# Appendix: Flooding holdup of a packed tower from the laminar-film model

## Premises and conventions

A packed tower carries liquid downward and gas upward. All volumes, areas and fluxes are referred to the empty tower. The packing has surface area $a$ per unit tower volume and void fraction $\varepsilon$. The holdup $h$ is the liquid volume per unit tower volume. The superficial velocities $u_L$ (liquid, counted positive downward) and $u_G$ (gas, counted positive upward) are volume flows per unit tower cross-section. The liquid has density $\rho_L$ and viscosity $\mu_L$, and $g$ is the acceleration of gravity.

The model rests on these premises:

1. The packing surface is vertical, fully wetted and covered by a film of uniform thickness $s$. The film is treated as flat, so its free surface has the same area $a$ per unit volume as the packing.
2. The liquid is Newtonian and incompressible, and its flow is steady, laminar and fully developed. It does not slip at the packing surface.
3. The pressure gradient along the film is set to zero, so that gravity, viscous stress and gas shear are the forces on the liquid.
4. The gas fills the fraction $\varepsilon-h$ of the tower and moves there at the mean velocity $u_G/(\varepsilon-h)$. It exerts an upward shear stress on the free surface,
$$\tau=K\,\frac{u_G^2}{(\varepsilon-h)^2},\tag{1}$$
where $K>0$ does not depend on $h$, $u_G$ or $u_L$.
5. Flooding is the state of largest $u_G$ for which a steady film exists at fixed $u_L>0$.

## Step 1: velocity profile in the film

Let $y$ be the distance from the packing surface and $u(y)$ the downward liquid velocity. Consider the part of the film between $y$ and the free surface at $s$, per unit area of packing. Its weight $\rho_L g(s-y)$ acts downward. The gas pulls it upward with $\tau$, and the liquid closer to the wall pulls it upward with $\mu_L\,du/dy$. In steady, fully developed flow these forces balance:
$$\mu_L\frac{du}{dy}=\rho_L g\,(s-y)-\tau.\tag{2}$$

Integration from the wall, where $u(0)=0$, gives
$$u(y)=\frac{\rho_L g}{\mu_L}\left(sy-\frac{y^2}{2}\right)-\frac{\tau y}{\mu_L}.\tag{3}$$

## Step 2: liquid flux and holdup

The volume flow per unit width of film is the integral of the profile over the thickness. The two terms contribute
$$\int_0^s\left(sy-\frac{y^2}{2}\right)dy=\frac{s^3}{2}-\frac{s^3}{6}=\frac{s^3}{3},\qquad \int_0^s y\,dy=\frac{s^2}{2},$$
so that
$$\int_0^s u\,dy=\frac{\rho_L g s^3}{3\mu_L}-\frac{\tau s^2}{2\mu_L}.$$

For vertical surfaces, the area per unit volume equals the wetted width per unit tower cross-section. The superficial liquid velocity is therefore $a$ times this flow. The holdup is area times thickness, $h=as$. Replacing $s$ by $h/a$ yields
$$u_L=\frac{\rho_L g h^3}{3\mu_L a^2}-\frac{\tau h^2}{2\mu_L a}.\tag{4}$$

Without gas flow, $\tau=0$, and the holdup takes the value $h_0$ defined by
$$h_0^3=\frac{3\mu_L a^2u_L}{\rho_L g}.\tag{5}$$

## Step 3: gas velocity as a function of holdup

Equation (4) is solved for the shear stress. Multiplying by $2\mu_L a/h^2$ and using (5) for the term in $u_L$ gives
$$\tau=\frac{2\rho_L g h}{3a}-\frac{2\mu_L a u_L}{h^2}
=\frac{2\rho_L g}{3a}\left(h-\frac{h_0^3}{h^2}\right).$$

Insertion of the shear law (1) then gives
$$K u_G^2=\frac{2\rho_L g}{3a}\,(\varepsilon-h)^2\left(h-\frac{h_0^3}{h^2}\right)\equiv f(h).\tag{6}$$

A real gas velocity requires $h\ge h_0$, and an open gas passage requires $h<\varepsilon$. Countercurrent operation is thus possible in the model if $h_0<\varepsilon$, which is assumed from here on. The function $f$ is zero at $h=h_0$, is positive between $h_0$ and $\varepsilon$, and tends to zero as $h\to\varepsilon$. Its maximum lies inside this interval.

Since $K$ is a positive constant and $u_G\ge0$, the holdup that maximises $f$ also maximises $u_G$.

## Step 4: the maximum

At fixed $u_L$ the quantity $h_0$ is fixed. The product rule gives
$$f'(h)=\frac{2\rho_L g}{3a}(\varepsilon-h)\left[(\varepsilon-h)\left(1+\frac{2h_0^3}{h^3}\right)-2\left(h-\frac{h_0^3}{h^2}\right)\right].$$

Multiply the square bracket by $h^3$ and expand:
$$\varepsilon h^3-h^4+2\varepsilon h_0^3-2hh_0^3-2h^4+2hh_0^3
=2\varepsilon h_0^3-h^3(3h-\varepsilon).$$

The two terms in $hh_0^3$ cancel, and the derivative becomes
$$f'(h)=\frac{2\rho_L g}{3a}\,\frac{\varepsilon-h}{h^3}\left[2\varepsilon h_0^3-h^3(3h-\varepsilon)\right].\tag{7}$$

For $h<\varepsilon$ the factor before the bracket is positive. The flooding holdup $h_F$ is therefore a zero of the bracket. With (5) for $h_0^3$ this condition reads
$$\boxed{h_F^3\,(3h_F-\varepsilon)=\frac{6\mu_L a^2\varepsilon\,u_L}{\rho_L g}}\tag{8}$$

## Step 5: one root, and it is a maximum

Write $p(h)=h^3(3h-\varepsilon)$. For $0<h\le\varepsilon/3$ this is zero or negative, whereas the right side of (8) is positive. No root lies there. For $h>\varepsilon/3$ the derivative
$$p'(h)=3h^2(4h-\varepsilon)$$
is positive, so $p$ rises steadily from zero without bound. Equation (8) has exactly one positive root, and this root exceeds $\varepsilon/3$.

The root also lies in the admissible interval. At its ends,
$$p(h_0)=h_0^3(3h_0-\varepsilon)<2\varepsilon h_0^3,\qquad p(\varepsilon)=2\varepsilon^4>2\varepsilon h_0^3,$$
and both inequalities follow from $h_0<\varepsilon$. Hence $h_0<h_F<\varepsilon$. By (7), $f$ increases between $h_0$ and $h_F$ and decreases between $h_F$ and $\varepsilon$, which makes $h_F$ the maximum.

Each gas velocity between zero and the flooding value consequently belongs to two holdups, one on either side of $h_F$. When the gas flow is raised from zero along the branch that starts at $h_0$, the holdup grows until it reaches $h_F$. Above the flooding velocity, (6) has no solution with $h_0\le h<\varepsilon$.

## Step 6: low liquid flux

Equation (8) can be written as $3h_F-\varepsilon=2\varepsilon h_0^3/h_F^3$. Because $h_F>\varepsilon/3$, the right side is smaller than $54h_0^3/\varepsilon^2$. This encloses the flooding holdup:
$$\frac{\varepsilon}{3}<h_F<\frac{\varepsilon}{3}+\frac{18h_0^3}{\varepsilon^2}.\tag{9}$$

By (5), $h_0^3$ is proportional to $u_L$. With the other parameters fixed, the upper bound tends to $\varepsilon/3$ as $u_L\to0$, and so does $h_F$.

## Step 7: gas velocity and film surface at flooding

At the maximum, (8) gives $h_0^3=h_F^3(3h_F-\varepsilon)/(2\varepsilon)$. The last factor in (6) becomes
$$h_F-\frac{h_F(3h_F-\varepsilon)}{2\varepsilon}=\frac{3h_F(\varepsilon-h_F)}{2\varepsilon},$$
and the flooding velocity $u_{G,F}$ follows from
$$K u_{G,F}^2=\frac{\rho_L g}{a\varepsilon}\,h_F(\varepsilon-h_F)^3.\tag{10}$$

The derivative of $h_F(\varepsilon-h_F)^3$ with respect to $h_F$ is $(\varepsilon-h_F)^2(\varepsilon-4h_F)$, which is negative for $\varepsilon/3<h_F<\varepsilon$. A higher viscosity raises the right side of (8), and with it $h_F$. At fixed $K$, $\rho_L$, $a$, $\varepsilon$ and $u_L$, it therefore lowers the flooding velocity.

The direction of motion at the free surface follows as well. Equations (1) and (10) give the shear stress at flooding, $\tau_F=\rho_L g h_F(\varepsilon-h_F)/(a\varepsilon)$. Setting $y=s=h_F/a$ in (3) yields
$$u(s)=\frac{\rho_L g h_F^2}{2\mu_L a^2\varepsilon}\,(2h_F-\varepsilon).\tag{11}$$

The surface moves upward at flooding if $h_F<\varepsilon/2$, although the net liquid flow remains downward at the prescribed $u_L$.

## Numerical illustration: cold caustic liquor

A model scrubber runs with caustic liquor at 5 °C and a superficial liquid velocity of 10 mm/s. The assumed packing has $a=$ 300 m⁻¹ and $\varepsilon=$ 0.90. The liquor has an assumed density of 1200 kg/m³ and an assumed, raised viscosity of 0.010 Pa s. For comparison, a thinner reference liquor has an assumed viscosity of 0.002 Pa s, with the same density, packing, liquid flux and shear coefficient $K$. Gravity is taken as 9.81 m/s².

For the cold liquor, (5) gives $h_0^3=$ 0.00229, and the right side of (8) is $2\varepsilon h_0^3=$ 0.00413. The root of (8) is $h_F=$ 0.3362. The same steps for the reference liquor complete the table.

| Quantity | Cold liquor | Reference liquor |
|---|---:|---:|
| Holdup without gas flow, $h_0$ | 0.132 | 0.0771 |
| Lower bound $\varepsilon/3$ | 0.3000 | 0.3000 |
| Flooding holdup $h_F$ | 0.3362 | 0.3093 |
| Upper bound from (9) | 0.3510 | 0.3102 |
| Film thickness at flooding, $h_F/a$ (mm) | 1.12 | 1.03 |

Both flooding holdups lie between their bounds, and the more viscous liquor has the larger one. Since $K$ and the prefactor in (10) are the same for both liquors, the ratio of the flooding velocities is
$$\frac{u_{G,F}^{\rm cold}}{u_{G,F}^{\rm ref}}=\left[\frac{h_F(\varepsilon-h_F)^3\big|_{\rm cold}}{h_F(\varepsilon-h_F)^3\big|_{\rm ref}}\right]^{1/2}.$$

Its value is 0.9722, so the raised viscosity lowers the flooding gas velocity of the model tower by 2.8 %. For the cold liquor $h_F<\varepsilon/2$, and (11) gives an upward surface speed of 0.187 m/s at flooding.

The plot below shows the gas velocity from (6), divided by its flooding value, against the holdup for the cold liquor at $u_L=$ 10 mm/s, with $a=$ 300 m⁻¹ and $\varepsilon=$ 0.90 held fixed. The curve rises steeply from zero at $h_0$, peaks at $h_F$, slightly above $\varepsilon/3$, and falls back to zero at $h=\varepsilon$. Each gas velocity between zero and the peak is met at two holdups, one on either side of $h_F$.

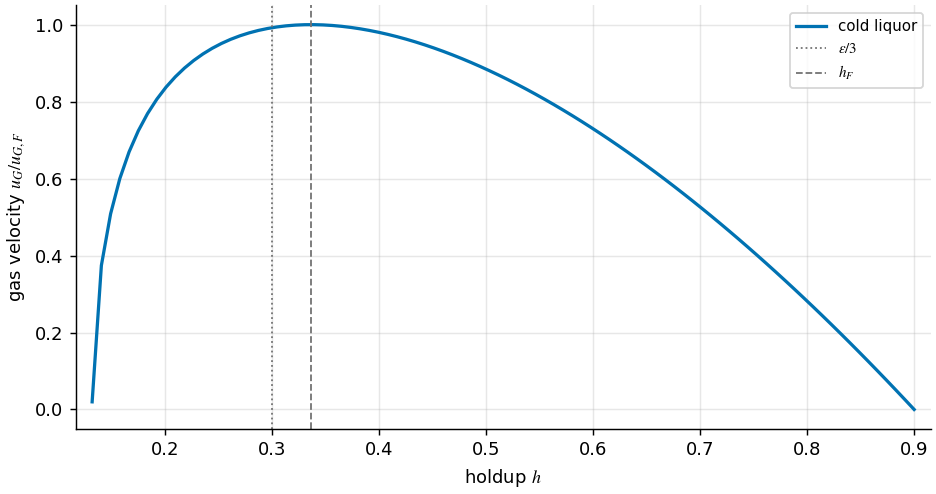

